Question

Which derivatives of a meta-GGA enhancement factor F(p, α) give the gradient coefficient μ?

For a GGA with exchange enhancement factor F(p) = 1 + μp + …, the second-order gradient coefficient is the slope of F at p = 0, and the slowly varying limit asks for μ = 10/81. For a meta-GGA I expected the same rule, with α held at its uniform-gas value 1. But the MVS form contains p through p², so that slope is zero, and the form is still supposed to have μ = 10/81. Also, when I expand α I get a Laplacian of the density, which has no counterpart in 1 + μp.

What is the correct formula for μ, and how is it derived? And do two forms with the same μ give the same gradient correction in part of a system, say inside the edge of a jellium model of a sodium surface?

Answer

The formula is

μ = ∂F/∂p − (20/27) ∂F/∂α,

with both derivatives taken at p = 0, α = 1. You cannot hold α at 1, because α − 1 is of the same order in the density gradients as p. The Laplacian in α contributes to μ through an integration by parts. That integration leaves a boundary term, so two forms with the same μ agree at second order over a full period of a periodic density, but can differ over part of a system.

1. Conventions and premises

I use Hartree atomic units and a spin-unpolarized density n(r). The density comes from noninteracting (Kohn–Sham) orbitals φᵢ in a local potential. The kinetic energy density is the positive one,

τ = ½ Σᵢ |∇φᵢ|²,

with the sum running over occupied spin orbitals. The local Fermi wave number is k = γn^(1/3), where γ = (3π²)^(1/3). The uniform-gas and von Weizsäcker kinetic energy densities, and the variable α built from them, are

τ_unif = (3/10)k²n,   τ_W = |∇n|²/(8n),   α = (τ − τ_W)/τ_unif.   (1)

The reduced squared gradient and the reduced Laplacian are

p = |∇n|²/(4k²n²),   q = ∇²n/(4k²n).   (2)

The exchange functional is

E_x = ∫ e_x(n) F(p, α) d³r,   e_x(n) = −3kn/(4π).   (3)

Here e_x is the exchange energy per volume of the uniform gas. It is negative and proportional to n^(4/3). In a uniform gas p = 0 and α = 1.

The derivation rests on five premises.

(P1) The density varies slowly. It has the form n(r) = ñ(ηr), where ñ is smooth, bounded and bounded away from zero, and η is a small parameter. Each gradient brings one factor η, so p and q are of order η². Remainders in energies are understood per unit volume.

(P2) The kinetic energy density has a gradient expansion: through order η³ it is a local function of n and its derivatives, with a remainder of order η⁴. This premise excludes nonlocal oscillating contributions to τ.

(P3) F(0, 1) = 1, so that the uniform gas is reproduced, and F is twice continuously differentiable near that point for p ≥ 0. I write F_p and F_α for the two first derivatives at (0, 1). They are plain numbers.

(P4) The density is periodic and the energy is integrated over one cell. I keep the boundary term until the last step, so that this premise can be dropped in the surface example.

(P5) The value to be matched is 10/81, the coefficient in the second-order gradient expansion of exchange for the unscreened Coulomb interaction (Antoniewicz and Kleinman). This value is an input. The formula for μ does not depend on it.

The gradient coefficient μ of a functional is defined by

E_x = ∫ e_x (1 + μp) d³r + O(η⁴).   (4)

This is a statement about the integral, and it places no condition on the integrand at a given point. Since ∫ e_x p d³r is strictly negative for a nonuniform density, at most one number μ can satisfy (4).

2. The form of τ at second order

At zeroth order τ is that of a filled Fermi sphere of radius k. With two spin states per wave vector K,

2 ∫ ½K² d³K/(2π)³ = k⁵/(10π²) = (3/10)k²n = τ_unif.

The relation between τ and n is unchanged by rotations and reflections, so each term of the expansion is a scalar. No scalar can be formed from an odd number of gradients, which removes the first and third orders. With two gradients there are two scalars, |∇n|² and ∇²n.

The noninteracting problem has no length of its own, since the electron charge does not appear in it. The powers of n that multiply the two scalars therefore follow from dimensions. With ħ and the electron mass set to 1, τ has dimension length⁻⁵ and n has dimension length⁻³, so

τ = τ_unif + A|∇n|²/n + B∇²n + O(η⁴),   (5)

where A and B are pure numbers. Because they are the same for all densities that satisfy the premises, they can be found from one convenient case, a uniform gas in a weak potential of long wavelength.

3. The coefficients A and B

Take a uniform gas of density n₀, Fermi wave number k₀ and Fermi energy ε_F = k₀²/2. Its density of states per volume, including spin, is g(ε) = √(2ε)/π². At the Fermi energy this is

g_F = k₀/π² = 3n₀/(2ε_F).

Apply a weak potential v(r) = v₀ cos(Q·r). It averages to zero, so the Fermi level does not move at first order in v₀. First-order perturbation theory mixes plane waves with wave vectors K − Q/2 and K + Q/2, whose energies are

ε₊ = ε + Q²/8 + K·Q/2,   ε₋ = ε + Q²/8 − K·Q/2,   with ε = K²/2.

The cross term of such a pair enters the density with weight 1. It enters τ with half the scalar product of the two wave vectors, because each orbital is differentiated once:

½ (K − Q/2)·(K + Q/2) = ε − Q²/8.

The first-order changes are therefore δn = χv and δτ = χ_τ v, with

χ = 2 ∫ D d³K/(2π)³,   χ_τ = 2 ∫ (ε − Q²/8) D d³K/(2π)³,   (6)

D = [f(ε₊) − f(ε₋)]/(ε₊ − ε₋).

Here f is the occupation number. I treat it as a smooth step at ε_F, expand in Q, and then let the step become sharp.

D is a central difference quotient about the energy ε + Q²/8, with total step K·Q. Its Taylor expansion is

D = f′(ε) + (Q²/8) f″(ε) + [(K·Q)²/24] f‴(ε) + O(Q⁴).

The average of (K·Q)² over the directions of K is K²Q²/3 = 2εQ²/3. Through order Q² the angular average of D is then

⟨D⟩ = f′ + (Q²/8) f″ + (Q²ε/36) f‴.   (7)

For a sharp step, f′ = −δ(ε − ε_F). Integration by parts gives, for a function u(ε) that is smooth near ε_F,

∫ u f′ dε = −u(ε_F),   ∫ u f″ dε = u′(ε_F),   ∫ u f‴ dε = −u″(ε_F).

Both integrals in (6) are combinations of the moments J_m = ∫ g(ε) ε^m ⟨D⟩ dε. The product g ε^m is proportional to ε^(m + 1/2), and the last term of (7) carries one more power of ε. The three rules give

J_m = −g_F ε_F^m {1 + (Q²/ε_F)[−(m + 1/2)/8 + (m + 3/2)(m + 1/2)/36]}.

The square bracket equals −1/16 + 1/48 = −1/24 for m = 0, and −3/16 + 5/48 = −1/12 for m = 1. Through order Q²,

χ = J₀ = −g_F [1 − Q²/(24ε_F)],   (8)

χ_τ = J₁ − (Q²/8)J₀ = −g_F [ε_F − 5Q²/24].   (9)

To find B, divide (9) by (8). This eliminates the potential:

δτ/δn = ε_F − 5Q²/24 + Q²/24 = ε_F − Q²/6.

Now linearize (5) for the same wave. The derivative of τ_unif with respect to n is k²/2, which is ε_F at n₀. The term in A is quadratic in δn and drops out. The Laplacian acting on the wave gives −Q². So (5) predicts δτ/δn = ε_F − BQ², and the comparison gives B = 1/6.

To find A, use the Euler equation of the noninteracting ground state. It says that the functional derivative of the kinetic energy ∫ τ d³r, plus v, is constant in space. The term B∇²n integrates to zero over a cell and does not contribute. Varying the other two terms of (5) gives

k²/2 + A(|∇n|²/n² − 2∇²n/n) + v = constant.

The derivative of k²/2 with respect to n is k²/(3n), which equals 1/g_F at n₀. The linearized equation is

(1/g_F + 2Q²A/n₀) δn = −v.

The bracket must equal −1/χ. Inverting (8) and using g_F ε_F = 3n₀/2,

−1/χ = 1/g_F + Q²/(24 g_F ε_F) = 1/g_F + Q²/(36n₀).

Hence A = 1/72, and the expansion (5) becomes

τ = τ_unif + |∇n|²/(72n) + ∇²n/6 + O(η⁴).   (10)

4. The expansion of α

By (2), |∇n|²/n = 4k²n p and ∇²n = 4k²n q. By (1), 4k²n = (40/3)τ_unif. The three gradient terms that enter α are therefore

|∇n|²/(72n) = (5/27) p τ_unif,

∇²n/6 = (20/9) q τ_unif,

τ_W = (5/3) p τ_unif.

Insert (10) into the definition of α. The coefficient of p is 5/27 − 45/27 = −40/27, so

α = 1 − (40/27)p + (20/9)q + O(η⁴).   (11)

Thus α − 1 is of order η², like p. A term of F that is linear in α − 1 enters at the same order as a term linear in p.

5. The expansion of F

By (P3) and Taylor's theorem,

F(p, α) = 1 + F_p p + F_α (α − 1) + remainder.

The remainder is bounded by a constant times p² + (α − 1)², which is of order η⁴. Substituting (11),

F = 1 + [F_p − (40/27)F_α] p + (20/9)F_α q + O(η⁴).   (12)

The second derivatives of F do not appear in (12), so they have no influence on μ.

Call ΔE the part of E_x that is of second order in the gradients. For an arbitrary region it is

ΔE = [F_p − (40/27)F_α] ∫ e_x p d³r + (20/9)F_α ∫ e_x q d³r.   (13)

The first integral already has the form required by (4). The second has to be converted.

6. Removing the Laplacian

The integral of ∇²n over a cell vanishes, but in (13) the Laplacian is multiplied by a power of n. For a general weight n^ν, the definitions (2) give

n^ν q = n^(ν − 5/3) ∇²n/(4γ²),

n^ν p = n^(ν − 8/3) |∇n|²/(4γ²).

The product rule gives

∇·[n^(ν − 5/3) ∇n] = n^(ν − 5/3) ∇²n + (ν − 5/3) n^(ν − 8/3) |∇n|².

Divide by 4γ² and solve for the Laplacian term:

n^ν q = (5/3 − ν) n^ν p + ∇·[n^ν ∇n/(4k²n)].   (14)

What replaces q under the integral thus depends on the weight. With the kinetic weight ν = 5/3, the term in q is a pure divergence. With the exchange weight ν = 4/3, it is p/3 plus a divergence. Multiplying (14) for ν = 4/3 by the constant that turns n^(4/3) into e_x gives

e_x q = (1/3) e_x p + ∇·G,   G = e_x ∇n/(4k²n) = −3∇n/(16πk).   (15)

A weak density wave shows where the factor 1/3 comes from. Put n = n₀(1 + β cos Qz) with small amplitude β. At order β², the average of e_x p over a period is e_x(n₀) β²Q²/(8k₀²). The Laplacian term is

e_x q = −e_x(n₀) [βQ²/(4k₀²)] cos Qz (1 + β cos Qz)^(−1/3).

Its part linear in β averages to zero. The next part comes from the term −(β/3) cos Qz in the expansion of the last factor, and its average is e_x(n₀) β²Q²/(24k₀²). That is one third of the average of e_x p, as (15) requires.

7. The result

Insert (15) into (13) and apply the divergence theorem. The coefficient of F_α in the volume term becomes

−40/27 + (20/9)(1/3) = −40/27 + 20/27 = −20/27.

For an arbitrary region with outward surface element dS,

ΔE = [F_p − (20/27)F_α] ∫ e_x p d³r + (20/9)F_α ∮ G·dS.   (16)

Under (P4), G takes equal values on opposite faces of the cell while the outward normals are opposite, so the surface integral vanishes. Comparison with the definition (4) gives

μ = F_p − (20/27)F_α.   (17)

This holds under (P1) to (P4). If F does not depend on α, it reduces to your GGA rule μ = F_p. With (P5), the condition on a meta-GGA is

F_p − (20/27)F_α = 10/81.   (18)

This is one linear equation for two slopes, so its solutions form a line in the plane of F_p and F_α. Moving along that line changes the second-order energy density by (20/9)∇·G times the change in F_α, and it leaves the second-order energy of a cell unchanged.

8. Three ways to meet the condition

Form I puts the whole coefficient into the slope in p. The MS construction interpolates between two smooth functions of p:

F = F₁(p) + w(α)[F₀(p) − F₁(p)],

w(α) = (1 − α²)³/(1 + α³ + bα⁶),

with F₁(0) = 1 and a constant b > 0. Since 1 − α² = (1 − α)(1 + α), the function w has a triple zero at α = 1. Both w and its slope vanish there, so F_α = 0 and F_p = F₁′(0). Condition (18) becomes F₁′(0) = 10/81, whatever F₀ and b are.

Form II puts the whole coefficient into the slope in α. The MVS construction is

F = [1 + h w(α)]/(1 + bp²)^(1/8),

w(α) = (1 − α)/[(1 + c₁α²)² + c₂α⁴]^(1/4),

with its own constants h, b, c₁ and c₂, of which h, b and c₂ are positive. The denominator of F has no term linear in p, so F_p = 0. Condition (18) then requires

F_α = −(27/20)(10/81) = −1/6.

The numerator of w vanishes at α = 1, so the derivative of its denominator does not contribute there, and

F_α = −h/[(1 + c₁)² + c₂]^(1/4).

The form therefore has μ = 10/81 when (1 + c₁)² + c₂ = (6h)⁴. This is how a form with no slope in p can have the required coefficient. Dropping q from (12), instead of replacing it by p/3, would give (40/27)(1/6) = 20/81 for the same form, which is twice the correct value.

Form III has a steeper slope in α, the choice made in TASK. Solving (18) for F_p gives

F_p = (20/27)(F_α + 1/6).   (19)

If F_α is below −1/6, then F_p must be negative. Such an enhancement factor decreases with p at fixed α near the uniform-gas point, although its gradient coefficient is positive. As a model of this case I take an assumed slope F_α = −0.25, for which (19) gives F_p = −0.0617.

9. Numerical illustration: inside the edge of a jellium surface

Model the sodium surface by a uniform positive background of density n₀ that fills z < 0. I take an assumed round Wigner–Seitz radius r_s = 4 bohr, with n₀ = 3/(4πr_s³). This gives n₀ = 2.52 × 10²² cm⁻³, k₀ = 0.907 Å⁻¹ and ε_F = 3.13 eV.

For the electrons I assume the smooth profile

n(z) = n₀ y,   y = 1/(1 + e^(z/a)).   (20)

Since y(z) + y(−z) = 1, the electrons missing inside the edge equal those outside it, and the surface is neutral.

To fix the width a, consider an orbital at the Fermi level that moves normal to the surface. In a flat vacuum potential lying a work function W above that level, it decays as e^(−κz) with κ²/2 = W, and its density decays as e^(−2κz). I give the model profile the same decay by setting a = 1/(2κ). The compiled work function of polycrystalline sodium, W = 2.75 eV (listed by Tran, 2019), gives a = 0.589 Å. Because r_s and the profile are assumed, the numbers below belong to the model.

The derivatives of the profile are

dy/dz = −y(1 − y)/a,   d²y/dz² = y(1 − y)(1 − 2y)/a².

With k = k₀y^(1/3), equations (2) and (11) give

p = λ(1 − y)²/y^(2/3),

q = λ(1 − y)(1 − 2y)/y^(2/3),

α = 1 − (20/27) λ(1 − y)(4y − 1)/y^(2/3),   (21)

where the last line is α through second order, and

λ = 1/(2k₀a)² = W/ε_F = 0.878.

The inverse width plays the part of η, so second order in the gradients means first order in λ. All the energies below are the terms of that order, evaluated at this λ; they do not include the higher orders. Inside the edge the density lies between n₀/2 and n₀, so it is bounded away from zero there.

At four depths, (21) gives:

z = −3a:   y = 0.953,   p = 0.00204,   q = −0.0389,   α = 0.910

z = −2a:   y = 0.881,   p = 0.0136,   q = −0.0868,   α = 0.787

z = −a:   y = 0.731,   p = 0.0783,   q = −0.134,   α = 0.585

z = 0:   y = 1/2,   p = 0.348,   q = 0,   α = 0.484

Toward the bulk, q vanishes as 1 − y and p as (1 − y)², so the Laplacian dominates α − 1 there. The second-order part of F is (10/81)p for form I and (1 − α)/6 for form II. By (21), the second divided by the first is (4y − 1)/(1 − y). This ratio is 2 at the edge, where q = 0, and 59.3 at z = −3a. The two forms have the same μ but different energy densities.

Now integrate from deep in the bulk up to a plane on which the profile has the value y, and let σ denote ΔE per unit area. The natural scale is

σ₀ = |e_x(n₀)| aλ = 3n₀/(16πk₀a) = 40.5 meV/Å².

Use the profile value t as the integration variable, with dz = −a dt/[t(1 − t)] and e_x = e_x(n₀) t^(4/3). Then ∫ e_x p dz = −σ₀M(y), where M is the integral of t^(−1/3)(1 − t) from t = y to t = 1:

M(y) = 9/10 − (3/2)y^(2/3) + (3/5)y^(5/3).

The vector G of (15) vanishes deep in the bulk. On the bounding plane its outward component is

G_z = σ₀ y^(2/3)(1 − y).

Equation (16) therefore reads

σ = −μσ₀M(y) + (20/9)F_α σ₀ y^(2/3)(1 − y).   (22)

The Laplacian term can also be integrated directly. The same substitution leads to the integral of t^(−1/3)(1 − 2t), and

∫ e_x q dz = −σ₀[3/10 − (3/2)y^(2/3) + (6/5)y^(5/3)].

This equals −σ₀M(y)/3 + G_z, in agreement with (15).

For the whole region inside the edge, put y = 1/2, where M = 0.144. With μ = 10/81, the two terms of (22) and their sum are, in meV/Å²:

Form I:   volume term -0.721,   boundary term 0,   sum -0.721

Form II:   volume term -0.721,   boundary term -4.730,   sum -5.451

Form III:   volume term -0.721,   boundary term -7.095,   sum -7.816

The volume term is common to the three forms because it depends on the slopes through μ. The boundary term is proportional to F_α, and for forms II and III it is larger in magnitude than the volume term. So the answer to your last question is no: equal μ does not imply an equal gradient correction inside the edge.

The position z of the bounding plane is varied in the figure, which shows σ from (22) for the three forms at fixed μ = 10/81, r_s = 4 bohr and a = 0.589 Å. Form I gives the volume term alone, and the distance of each other curve from it is the boundary term of that form. The curves are far apart at the edge and approach one common value as the plane moves out into the vacuum, where (22) is only a formal term of the expansion.

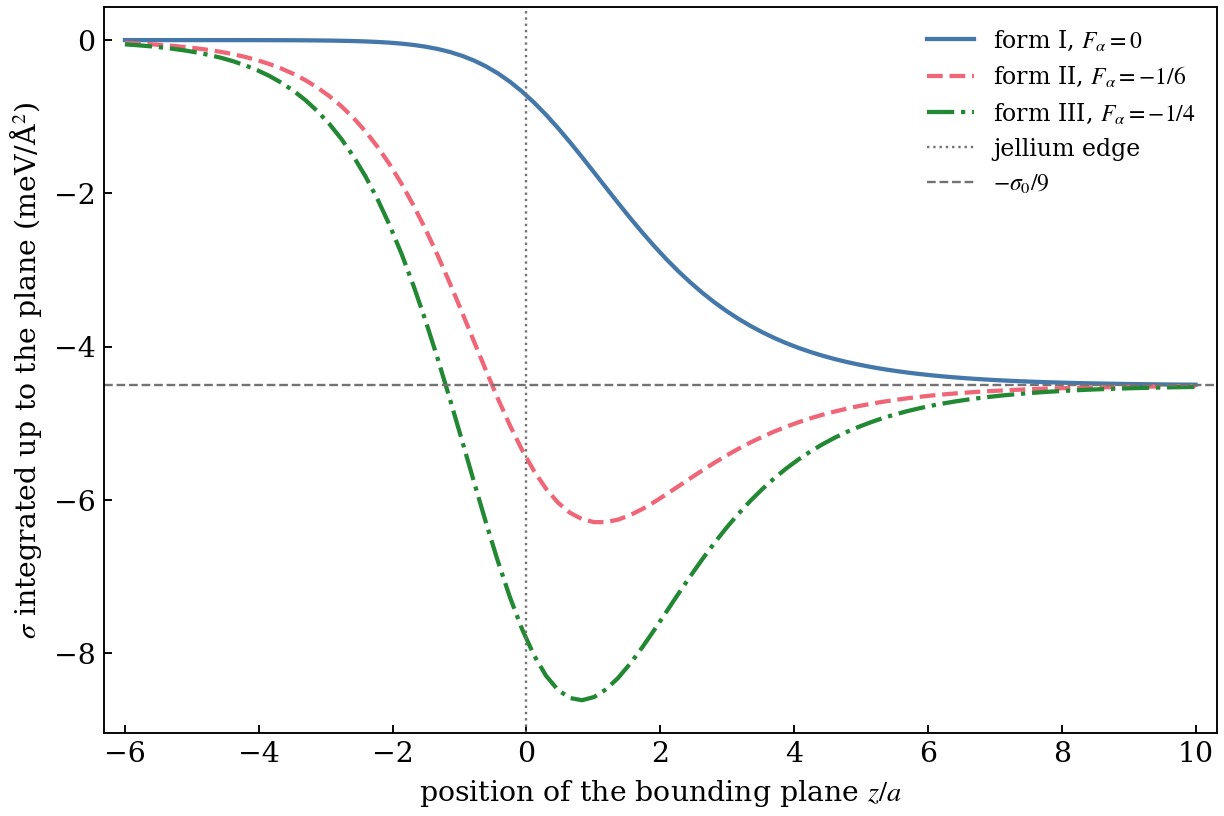

The difference is compensated on the other side of the plane z = 0. There p grows without bound as y → 0, so (P1) does not hold in the tail, and the integral of the second-order integrand is a formal term of the expansion. It is finite, and the identity (15) still applies to it. The outward normal at z = 0 is reversed, so the boundary term changes sign, while G_z tends to zero far out in the vacuum. The region z > 0 contributes -3.784, 0.946 and 3.311 meV/Å² for forms I, II and III. Adding the two regions amounts to taking y → 0 in (22), and each of the three forms gives the same second-order term,

σ = −(9/10)μσ₀ = −σ₀/9 = -4.505 meV/Å².